# The Christiansen formula for a single catalytic cycle

A catalytic site passes through $n$ forms and returns to the first. The goal is its steady turnover rate and the share of sites in each form, written directly in terms of the rate coefficients. At each **Predict** prompt, cover the lines below it and write down your answer first.

## 1. Premises and conventions

**Cycle.** The forms are $X_1,\dots,X_n$ with $n\ge 2$. Step $i$ converts $X_i$ into $X_{i+1}$, and step $n$ converts $X_n$ back into $X_1$. Indices are therefore read cyclically: $X_{i+n}=X_i$, and likewise for every coefficient. There are no branches and no forms outside the cycle.

**Rate laws.** Let $x_i$ be the number of sites in form $X_i$ per unit area. The net rate of step $i$ is

$$r_i=a_i x_i-b_i x_{i+1},\qquad a_i>0,\quad b_i\ge 0 .$$

The forward coefficient $a_i$ and the reverse coefficient $b_i$ are pseudo-first-order: each contains the pressure of any gas that its direction consumes. Temperature and pressures are held fixed, so all coefficients are constants with the unit s$^{-1}$.

**Site balance.** The total is fixed: $x_1+\dots+x_n=C$, with $C>0$.

**Steady state.** Every $x_i$ is constant in time.

Two products will be needed:

$$P_+=a_1a_2\cdots a_n,\qquad P_-=b_1b_2\cdots b_n .$$

An empty product equals 1.

## 2. One rate for all steps

**Predict.** Form $X_i$ is made by step $i-1$ and consumed by step $i$. What does the steady state say about the net rates?

The balance of form $X_i$ is

$$\frac{dx_i}{dt}=r_{i-1}-r_i=0 ,$$

so $r_{i-1}=r_i$ for every $i$. All steps share one net rate $r$, which counts completed cycles per unit area and time:

$$a_i x_i-b_i x_{i+1}=r\qquad (i=1,\dots,n).$$

## 3. Walking once round the cycle

Since $a_i>0$, the last equation can be solved for $x_i$:

$$x_i=\frac{r}{a_i}+\frac{b_i}{a_i}\,x_{i+1}.$$

**Predict.** Replace $x_{i+1}$ by the same relation, written for the next form. Which new term in $r$ appears?

$$x_i=\frac{r}{a_i}+\frac{b_i\,r}{a_ia_{i+1}}+\frac{b_ib_{i+1}}{a_ia_{i+1}}\,x_{i+2}.$$

The pattern after $m$ relations have been used is

$$x_i=r\sum_{j=1}^{m}\frac{b_i\cdots b_{i+j-2}}{a_i\cdots a_{i+j-1}}+\frac{b_i\cdots b_{i+m-1}}{a_i\cdots a_{i+m-1}}\,x_{i+m}.$$

In the term $j=1$ the numerator is an empty product. Induction proves the pattern. It holds for $m=1$. Inserting $x_{i+m}=r/a_{i+m}+(b_{i+m}/a_{i+m})x_{i+m+1}$ adds precisely the term $j=m+1$ to the sum and extends both products in the last term by one factor.

**Predict.** At which $m$ does the chain of substitutions close on itself?

At $m=n$, because $x_{i+n}=x_i$. The two products in the last term then run over the whole cycle, so its coefficient is $P_-/P_+$. Multiply the equation by $P_+$ and use

$$\frac{P_+}{a_i\cdots a_{i+j-1}}=a_{i+j}\cdots a_{i+n-1}.$$

The result is

$$(P_+-P_-)\,x_i=r\,S_i,\qquad S_i=\sum_{j=1}^{n}M_{ij},$$

with

$$M_{ij}=\left(b_i\cdots b_{i+j-2}\right)\left(a_{i+j}\cdots a_{i+n-1}\right).$$

The $n^2$ quantities $M_{ij}$ form the **Christiansen matrix**, and $S_i$ is the sum of its row $i$.

## 4. Reading the matrix

Element $M_{ij}$ has $j-1$ reverse factors followed by $n-j$ forward factors. The step left out is number $i+j-1$. Going down one row raises every index by one.

**Predict.** Write the matrix for $n=3$ before looking.

$$M=\begin{pmatrix} a_2a_3 & b_1a_3 & b_1b_2\\ a_3a_1 & b_2a_1 & b_2b_3\\ a_1a_2 & b_3a_2 & b_3b_1\end{pmatrix}$$

The first row has a direct meaning. Each element contains one route into $X_1$ from every other form. In $a_2a_3$ both other forms travel forward. In $b_1a_3$, form $X_2$ returns by reverse step 1 while $X_3$ goes forward. In $b_1b_2$ both travel backward.

## 5. The rate

The relation $(P_+-P_-)x_i=rS_i$ still contains the unknown $x_i$.

**Predict.** Which premise has not been used yet, and how does it remove the unknowns?

The site balance. Summing over $i$ gives

$$(P_+-P_-)\,C=r\,D,\qquad D=\sum_{i=1}^{n}S_i=\sum_{i=1}^{n}\sum_{j=1}^{n}M_{ij}.$$

No element is negative, and each first-column element $M_{i1}$ is a product of forward coefficients alone, hence positive. So every $S_i>0$ and $D>0$, and division is allowed:

$$\boxed{\,r=C\,\frac{P_+-P_-}{D}\,}$$

This is the Christiansen formula. The units agree: $P_\pm$ carry s$^{-n}$ and $D$ carries s$^{-(n-1)}$, so $r/C$ carries s$^{-1}$. The sign of $r$ is the sign of $P_+-P_-$.

## 6. The share of each form

If $P_+\ne P_-$, dividing $(P_+-P_-)x_i=rS_i$ by $P_+-P_-$ and inserting the formula for $r$ gives

$$\boxed{\,\theta_i=\frac{x_i}{C}=\frac{S_i}{D}\,}$$

**Predict.** Why does this argument fail when $P_+=P_-$?

Both sides of the relation are then zero, and it no longer fixes $x_i$. An identity between neighbouring rows closes the gap. For $j=1,\dots,n-1$,

$$b_iM_{i+1,j}=(b_i\cdots b_{i+j-1})(a_{i+j+1}\cdots a_{i+n})=a_iM_{i,j+1},$$

because $a_{i+n}=a_i$. The two elements without a partner are

$$a_iM_{i1}=P_+,\qquad b_iM_{i+1,n}=P_- .$$

All other terms cancel in the difference, so

$$a_iS_i-b_iS_{i+1}=P_+-P_- .$$

Now let $P_+=P_-$. The rate formula gives $r=0$, hence $a_ix_i=b_ix_{i+1}$. The identity gives $a_iS_i=b_iS_{i+1}$. Since $P_-=P_+>0$, no $b_i$ vanishes, and dividing one equation by the other yields

$$\frac{x_i}{S_i}=\frac{x_{i+1}}{S_{i+1}} .$$

The ratio is common to all forms. Summing $x_i$ shows that it equals $C/D$, so $\theta_i=S_i/D$ holds here too.

The identity has a second use. Multiplied by $C/D$, it shows that $x_i=CS_i/D$ gives every step the same net rate $C(P_+-P_-)/D$. A steady state therefore exists, and the derivation has shown that there is no other.

## 7. Two checks by hand

**Two forms.** For $n=2$ the rows are $(a_2,\,b_1)$ and $(a_1,\,b_2)$, so

$$r=C\,\frac{a_1a_2-b_1b_2}{a_1+a_2+b_1+b_2}.$$

Solving $x_1(a_1+b_2)=x_2(a_2+b_1)$ together with $x_1+x_2=C$ gives the same rate.

**No reverse steps.**

**Predict.** Set every $b_i=0$. Which column of the matrix survives?

The first column survives, with $S_i=P_+/a_i$. Then

$$r=\frac{C}{\sum_i 1/a_i}.$$

The mean time for one cycle, $C/r$, is the sum of the mean times $1/a_i$ spent in the forms.

## 8. A Mars–van Krevelen cycle on V$_2$O$_5$

Take a V$_2$O$_5$ film as the oxide layer of a model memory stack, with its surface open to a gas. The gas contains O$_2$, a model reductant R and its oxidised product RO. In a Mars–van Krevelen cycle, oxygen of the lattice oxidises the reductant, and oxygen from the gas refills the vacancy.

The model has three forms of a surface site:

- $X_1$: lattice oxygen in place
- $X_2$: oxygen vacancy
- $X_3$: vacancy occupied by an O$_2$ molecule

The steps are

1. $X_1+\mathrm{R}\rightleftharpoons X_2+\mathrm{RO}$
2. $X_2+\mathrm{O_2}\rightleftharpoons X_3$
3. $X_3+\mathrm{R}\rightleftharpoons X_1+\mathrm{RO}$

Sites are taken as equivalent and independent, and they exchange no oxygen with deeper layers. Each direction is first order in the site and in the gas it consumes.

**Predict.** What is the overall reaction of one cycle, and which pressures enter the six coefficients?

Adding the steps cancels all site forms and leaves $2\,\mathrm{R}+\mathrm{O_2}\rightleftharpoons 2\,\mathrm{RO}$. The coefficients are

$$a_1=k_1p_{\mathrm R},\quad a_2=k_2p_{\mathrm{O_2}},\quad a_3=k_3p_{\mathrm R},$$
$$b_1=k_{-1}p_{\mathrm{RO}},\quad b_2=k_{-2},\quad b_3=k_{-3}p_{\mathrm{RO}}.$$

The net rate is zero when $P_+=P_-$, which happens at the product pressure

$$p_{\mathrm{RO}}^{0}=\sqrt{\frac{k_1k_2k_3\,p_{\mathrm R}^2\,p_{\mathrm{O_2}}}{k_{-1}k_{-2}k_{-3}}}.$$

Below this pressure $P_-<P_+$ and the cycle runs forward. Above it the cycle runs backward.

## 9. Numerical illustration

The pressures are $p_{\mathrm R}$ = 20 Pa, $p_{\mathrm{O_2}}$ = 40 Pa and $p_{\mathrm{RO}}$ = 5 Pa. The site density and all rate constants are assumed parameters of the model:

- $C$ = 5 nm$^{-2}$
- $k_1$ = 0.2, $k_2$ = 0.05 and $k_3$ = 0.5 Pa$^{-1}$ s$^{-1}$
- $k_{-1}$ = 0.4 and $k_{-3}$ = 0.6 Pa$^{-1}$ s$^{-1}$
- $k_{-2}$ = 1 s$^{-1}$

The pseudo-first-order coefficients follow:

| Step | $a_i$ (s$^{-1}$) | $b_i$ (s$^{-1}$) |
|---|---|---|
| 1 | 4.00 | 2.00 |
| 2 | 2.00 | 1.00 |
| 3 | 10.0 | 3.00 |

**Predict.** Fill in the matrix of Section 4 and decide which form is the most abundant.

All elements and row sums are in s$^{-2}$:

| Row | $j=1$ | $j=2$ | $j=3$ | $S_i$ | $\theta_i$ |
|---|---|---|---|---|---|
| 1, lattice oxygen | 20.0 | 20.0 | 2.00 | 42.0 | 0.385 |
| 2, vacancy | 40.0 | 4.00 | 3.00 | 47.0 | 0.431 |
| 3, O$_2$ in vacancy | 8.00 | 6.00 | 6.00 | 20.0 | 0.183 |

The vacancy row has the largest sum, so vacancies are the most abundant form in this model.

The sum of all nine elements is $D$ = 109 s$^{-2}$. The products are $P_+$ = 80.0 s$^{-3}$ and $P_-$ = 6.00 s$^{-3}$. The turnover frequency is therefore

$r/C=(P_+-P_-)/D$ = 0.6789 s$^{-1}$.

The fractions must give this same net rate in each step:

| Step | $a_i\theta_i$ (s$^{-1}$) | $b_i\theta_{i+1}$ (s$^{-1}$) | Difference (s$^{-1}$) |
|---|---|---|---|
| 1 | 1.5413 | 0.8624 | 0.6789 |
| 2 | 0.8624 | 0.1835 | 0.6789 |
| 3 | 1.8349 | 1.1560 | 0.6789 |

Multiplying by $C$ gives $r$ = 3.39 cycles per nm$^2$ and second. Each cycle makes two RO molecules, so RO forms at a net rate of 6.79 nm$^{-2}$ s$^{-1}$.

**Predict.** Would leaving out all reverse steps raise or lower the calculated turnover frequency here?

It would raise it: the formula of Section 7 without reverse steps gives 1.18 s$^{-1}$. With the reverse steps kept and the other pressures unchanged, the cycle comes to a net standstill at $p_{\mathrm{RO}}^{0}$ = 18.3 Pa. The chosen product pressure lies below this value, in agreement with the positive rate.

The turnover frequency $r/C$ is plotted against the product pressure $p_{\mathrm{RO}}$, with $p_{\mathrm R}$ = 20 Pa, $p_{\mathrm{O_2}}$ = 40 Pa and all rate constants held fixed. It falls steadily as $p_{\mathrm{RO}}$ rises, passes through zero at $p_{\mathrm{RO}}^{0}$ and is negative beyond it. Even at $p_{\mathrm{RO}}=0$ it stays slightly below the value without reverse steps, because $b_2$ does not depend on the product pressure.

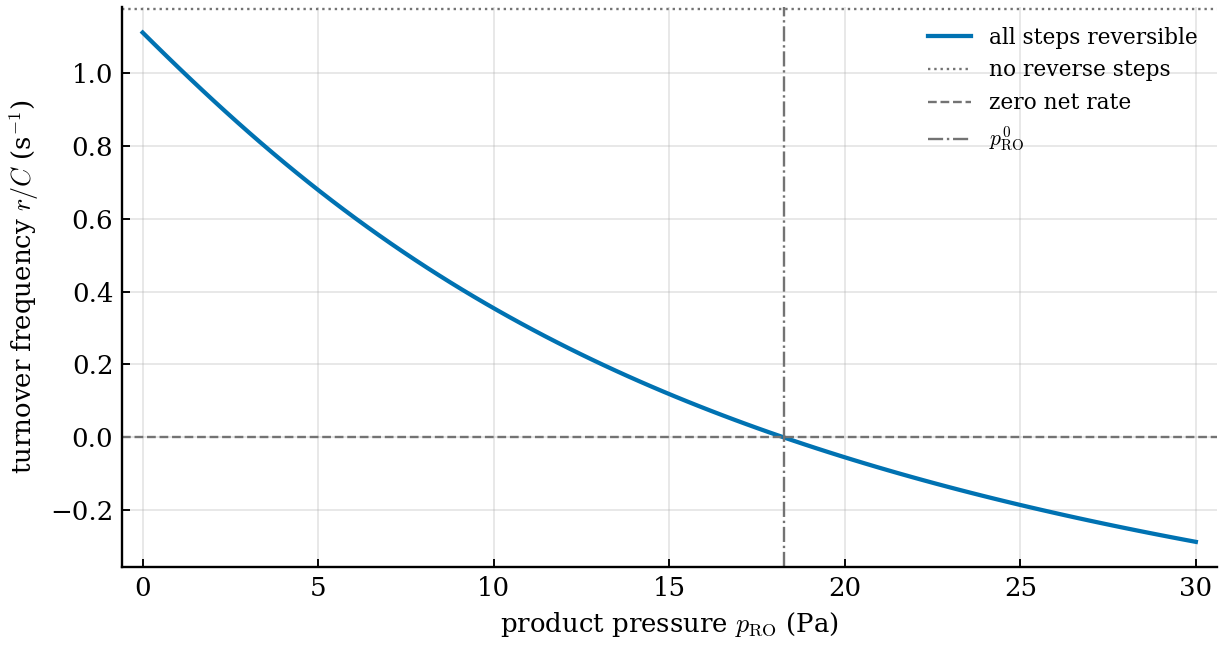

